# Appendix: Shrinkage of an isolated pore by lattice diffusion

## Statement and conventions

A spherical void of radius $r$ lies in an elemental wiring metal and holds N$_2$ at pressure $p$. The metal is a model system. Its surface energy $\gamma$ is isotropic, its atomic volume is $\Omega$, and its temperature $T$ is uniform. The gas neither dissolves nor escapes. Flat vacancy sinks and sources under the normal pressure $p_{\rm ext}$ lie at distances much larger than $r$.

Vacancies have diffusivity $D_v$ and number density $c$, with $c=c_\infty$ at the sinks. The coefficient
$$D=\Omega D_v c_\infty$$
is the vacancy diffusivity times the vacancy site fraction at the given $T$ and $p_{\rm ext}$; it contains no tracer correlation factor. The driving pressure is
$$P(r)=\frac{2\gamma}{r}+p_{\rm ext}-p ,$$
positive when the void shrinks. The result to be derived is
$$\frac{dr}{dt}=-\frac{D}{r}\left[\exp\!\left(\frac{P\,\Omega}{kT}\right)-1\right]. \tag{1}$$

Both routes use one volume balance. If $I$ is the net number of vacancies that pass from the void to the sinks per unit time, the void loses the volume $\Omega I$ per unit time:
$$4\pi r^2\frac{dr}{dt}=-\Omega I. \tag{2}$$

## Route A: the vacancy concentration field

**Concentration at the wall.** A vacancy forms at the void when an atom leaves a lattice site near the wall and settles on the wall. The void volume then falls by $\Omega$. Since $dA=2\,dV/r$ for a sphere, the surface energy falls by $2\gamma\Omega/r$, while compression of the gas costs $p\Omega$. With $g_v$ the formation free energy at a flat, unloaded surface, the reversible work is $g_v-2\gamma\Omega/r+p\Omega$. For dilute vacancies in local equilibrium with the wall,
$$c_r=\frac1\Omega\exp\!\left(-\frac{g_v-2\gamma\Omega/r+p\Omega}{kT}\right).$$

At a flat sink, the displaced atom enlarges the body by $\Omega$ against $p_{\rm ext}$, so that
$$c_\infty=\frac1\Omega\exp\!\left(-\frac{g_v+p_{\rm ext}\Omega}{kT}\right).$$
The ratio of the two densities is
$$\frac{c_r}{c_\infty}=\exp\!\left(\frac{P\,\Omega}{kT}\right). \tag{3}$$

**Field.** Let the sinks form a concentric sphere of radius $L$, and let $\rho$ be the distance from the void centre. In the quasi-steady state Fick's second law reduces to
$$\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0,$$
whose general solution is $c=a+b/\rho$. The conditions $c(r)=c_r$ and $c(L)=c_\infty$ give
$$c(\rho)=c_\infty+(c_r-c_\infty)\,\frac{r(L-\rho)}{\rho(L-r)} .$$

**Current.** Fick's first law gives the outward current through any concentric sphere:
$$I=-4\pi\rho^2D_v\frac{dc}{d\rho}=4\pi D_v(c_r-c_\infty)\frac{rL}{L-r}.$$
For $L/r\to\infty$ this becomes
$$I=4\pi rD_v(c_r-c_\infty). \tag{4}$$
Insertion of (3) into (4), and of (4) into (2), yields
$$\frac{dr}{dt}=-\frac{\Omega D_vc_\infty}{r}\left[\exp\!\left(\frac{P\,\Omega}{kT}\right)-1\right],$$
which is (1).

**Quasi-steady condition.** The field adjusts over the distance $r$ in a time of order $r^2/D_v$, and the radius changes in a time of order $r/|dr/dt|$. By (2) and (4) the ratio of the first time to the second is $\Omega|c_r-c_\infty|$. This is a difference of site fractions, and it is small for dilute vacancies.

## Route B: dissipation and detailed balance

This route solves no diffusion equation and prescribes no concentration at the wall. It finds the response to a weak drive from the dissipated power, then extends it to finite drive by detailed balance.

**Free energy released.** Let $V=4\pi r^3/3$, and let the void hold $N$ molecules of ideal gas. At fixed amount of metal, the part of the free energy that depends on $r$, with the potential of the external load included, is
$$G(r)=4\pi r^2\gamma-NkT\ln V+p_{\rm ext}V .$$
Its derivative is
$$\frac{dG}{dV}=\frac{1}{4\pi r^2}\frac{dG}{dr}=\frac{2\gamma}{r}+p_{\rm ext}-\frac{NkT}{V}=P .$$
The transfer of one vacancy from the void to the sinks therefore releases
$$\Delta\mu=\Omega P. \tag{5}$$

**Weak drive.** In a steady state the same current $I$ crosses every concentric sphere, so the current density is $j=I/(4\pi\rho^2)$. By the Einstein relation a force $f$ on a vacancy gives the drift velocity $(D_v/kT)f$. The power dissipated per unit volume is then $kTj^2/(D_vc)$. For a weak drive $c$ can be replaced by $c_\infty$, and the total dissipated power is
$$\int_r^\infty\frac{kT}{D_vc_\infty}\left(\frac{I}{4\pi\rho^2}\right)^2 4\pi\rho^2\,d\rho=\frac{kT\,I^2}{4\pi D_vc_\infty r}.$$
Onsager's principle makes half this power plus the rate of change of free energy, $-I\Delta\mu$, a minimum with respect to $I$:
$$\frac{d}{dI}\left[\frac{kT\,I^2}{8\pi D_vc_\infty r}-I\Delta\mu\right]=0 .$$
Hence
$$I=4\pi rD_vc_\infty\,\frac{\Delta\mu}{kT}\qquad(|\Delta\mu|\ll kT). \tag{6}$$

**Finite drive.** The net current is $I=E-K$. Here $E$ counts vacancies that travel from the void to the sinks, and $K$ counts those that travel from the sinks to the void. For vacancies that do not interact, $K$ is proportional to $c_\infty$, and $E$ depends on the state of the void but not on $c_\infty$.

Now let $p_{\rm ext}$ vary while $r$ and $p$ stay fixed. The chemical potential of dilute vacancies contains $kT\ln c$, so
$$c_\infty=c^*\exp(-\Delta\mu/kT),$$
where $c^*$ is the value of $c_\infty$ at which $\Delta\mu=0$. At that value void and sinks are in equilibrium, and detailed balance requires $E=K$. Since $E$ keeps this value while $K$ scales with $c_\infty$,
$$E=K\exp(\Delta\mu/kT),\qquad I=K\left[\exp(\Delta\mu/kT)-1\right]. \tag{7}$$

For small $\Delta\mu$, (7) becomes $I=K\Delta\mu/kT$. Comparison with (6) fixes $K=4\pi rD_vc_\infty$ near equilibrium, and the proportionality of $K$ to $c_\infty$ carries this expression to finite drive. With (5) and (2),
$$\frac{dr}{dt}=-\frac{\Omega}{4\pi r^2}\,4\pi rD_vc_\infty\left[\exp\!\left(\frac{P\,\Omega}{kT}\right)-1\right],$$
which is (1) again.

## Consequences

**Empty void.** Set $p=p_{\rm ext}=0$. For $2\gamma\Omega/(rkT)\ll1$ the exponential in (1) can be linearised:
$$\frac{dr}{dt}=-\frac{2D\gamma\Omega}{kT\,r^2}.$$
Integration from the initial radius $r_0$ gives
$$r_0^3-r^3=\frac{6D\gamma\Omega\,t}{kT}. \tag{8}$$
Extrapolated to $r=0$, (8) gives the closing time $t_0=kTr_0^3/(6D\gamma\Omega)$. The linearisation fails before $r=0$ is reached. If (1) is kept down to $r=0$, the closing time is instead
$$t_c=\frac{r_0^2}{D}\int_0^1\frac{u\,du}{\exp(\epsilon/u)-1},\qquad \epsilon=\frac{2\gamma\Omega}{r_0kT}.$$
Since $e^x-1>x$ for $x>0$, $t_c$ is shorter than $t_0$.

**Insoluble gas.** At constant temperature the ideal gas obeys $p=p_0(r_0/r)^3$, with $p_0$ the pressure at $r_0$. The rate (1) vanishes at the radius $r_e$ where
$$p=p_{\rm ext}+\frac{2\gamma}{r_e},\qquad\text{or}\qquad p_{\rm ext}r_e^3+2\gamma r_e^2=p_0r_0^3. \tag{9}$$
For $p_{\rm ext}\ge0$ the left side of the second form rises steadily with $r_e$ from zero, so there is one positive root. A larger void has $P>0$ and shrinks; a smaller one has $P<0$ and grows. The rest state is therefore stable. Linearisation of (1) about $r_e$ shows that a small deviation decays as $\exp(-t/\tau)$, with
$$\tau=\frac{kT\,r_e^3}{D\Omega\,(4\gamma+3p_{\rm ext}r_e)} .$$

**Model numbers.** The assumed parameters are as follows.

| Quantity | Assumed value |
|---|---|
| $T$ | 700 K |
| $\gamma$ | 1.5 J/m² |
| $\Omega$ | 0.012 nm³ |
| $D$ | 10⁻¹⁷ m²/s |
| $r_0$ | 200 nm |
| $p_0$ | 2 MPa |
| $p_{\rm ext}$ | 0.1 MPa |

For an empty void with $p_{\rm ext}=0$ and the same $D$, $\epsilon$ is 0.0186. The cubic law gives $t_0$ = 7.16 × 10⁴ s, and the full law gives $t_c$ = 7.06 × 10⁴ s. With the gas and the external pressure of the table, the void comes to rest at $r_e$ = 72.9 nm under a gas pressure of 41.2 MPa, and $\tau$ is 5190 s.

An empty void shrinks ever faster as its radius falls, whereas a void with insoluble gas at first speeds up, then slows and comes to rest at $r_e$. The plot shows this as the rate (1) against $r$, with $T$, $\gamma$, $\Omega$ and $D$ from the table for both voids; the empty one has $p=p_{\rm ext}=0$, and the other has the tabulated $p_{\rm ext}$ and the amount of gas that gives $p_0$ at $r_0$. To the left of $r_e$ the rate with gas is positive, so a void that is too small grows back towards the rest radius.

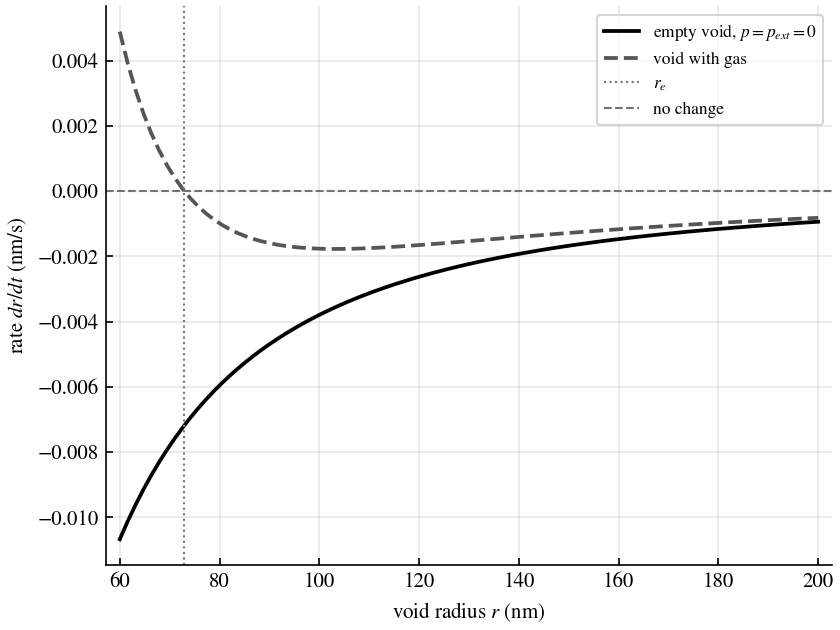

## What each route assumes

**Both routes** assume:

- a spherical void with isotropic $\gamma$;
- dilute vacancies that do not interact, with uniform $D_v$ and zero relaxation volume;
- sinks in equilibrium at distances much larger than $r$;
- a quasi-steady current through the lattice alone, with no transport along interfaces;
- a void much larger than $\Omega$, so that its volume can be treated as continuous.

**Route A** further assumes Fick's laws and local equilibrium between the wall and the adjacent lattice. The exponential in (1) comes from the equilibrium density at the wall, and the factor $1/r$ comes from the concentration field. The gas enters through its pressure, so (1) needs no equation of state on this route.

**Route B** further assumes the Einstein relation, Onsager's principle for weak drive, and detailed balance. It places all dissipation in the lattice, so attachment and detachment at the wall cost no driving force; this takes the place of the wall condition in Route A. The factor $1/r$ comes from the dissipation integral, and the exponential comes from the balance of the two opposite currents. The ideal-gas term in $G$ serves to identify $p$ with $NkT/V$.

The cubic law (8) adds the premises $p=p_{\rm ext}=0$ and $2\gamma\Omega/(rkT)\ll1$. The pressure condition in (9) adds no premise to (1), whereas the value of $r_e$ rests on the ideal-gas law and a fixed amount of gas.